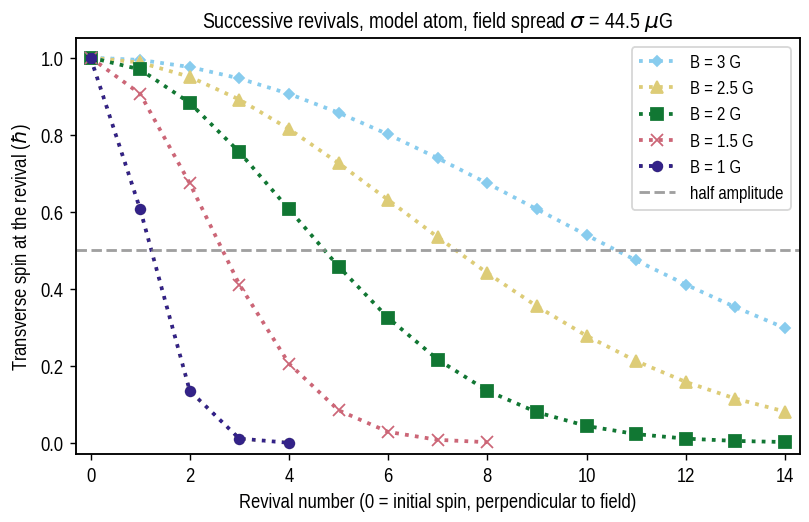

Model spin-1 atom (lower hyperfine level, 5 GHz splitting), averaged over a Gaussian spread of static fields. I need six revivals above half amplitude. Which field do I set?

Following a horizontal line across the plot, I find three markers at one height: dark blue at revival 1, green at 4, light blue at 9. Those are the squares of 1, 2 and 3 G.

Idea: the markers share a clock time. The revivals come from the quadratic Zeeman shift, so their spacing goes as $B^{-2}$: 5.09 ms at 1 G, a quarter of that at 2 G, a ninth at 3 G. All three markers then sit at 5.09 ms. The damping comes from the linear shift, 0.702 MHz/G, whose slope is practically the same at all these fields. Phase spread by then:

$$2\pi\times(0.702\times10^{6}\ \mathrm{Hz/G})\times(44.5\times10^{-6}\ \mathrm{G})\times(5.09\times10^{-3}\ \mathrm{s})\approx1.0\ \mathrm{rad}$$

A Gaussian phase spread of 1 rad leaves $e^{-1/2}$ of the signal. Checked against the three markers: fits.

Second check, away from the squares. Doubling 1.5 G to 3 G should quadruple the revival number at a given height. Salmon at 2 against light blue at 8, salmon at 3 against light blue at 12: both pairs level.

So a stronger field doesn't keep the spins in phase any longer. It packs more revivals into the same few milliseconds.

Now the setting. Let $N$ be the revival number, read between markers, where the light blue curve crosses the dashed line. The crossing scales as $B^2$, so for six revivals

$$B=3\ \mathrm{G}\times\sqrt{6/N}$$

With my reading of $N$, this gives just under 2.3 G. **Set 2.3 G.**

Condition: the spread must still be 44.5 µG at that setting. If it comes from the coil and grows in proportion to $B$, the number of usable revivals rises only as $B$, and going higher buys less.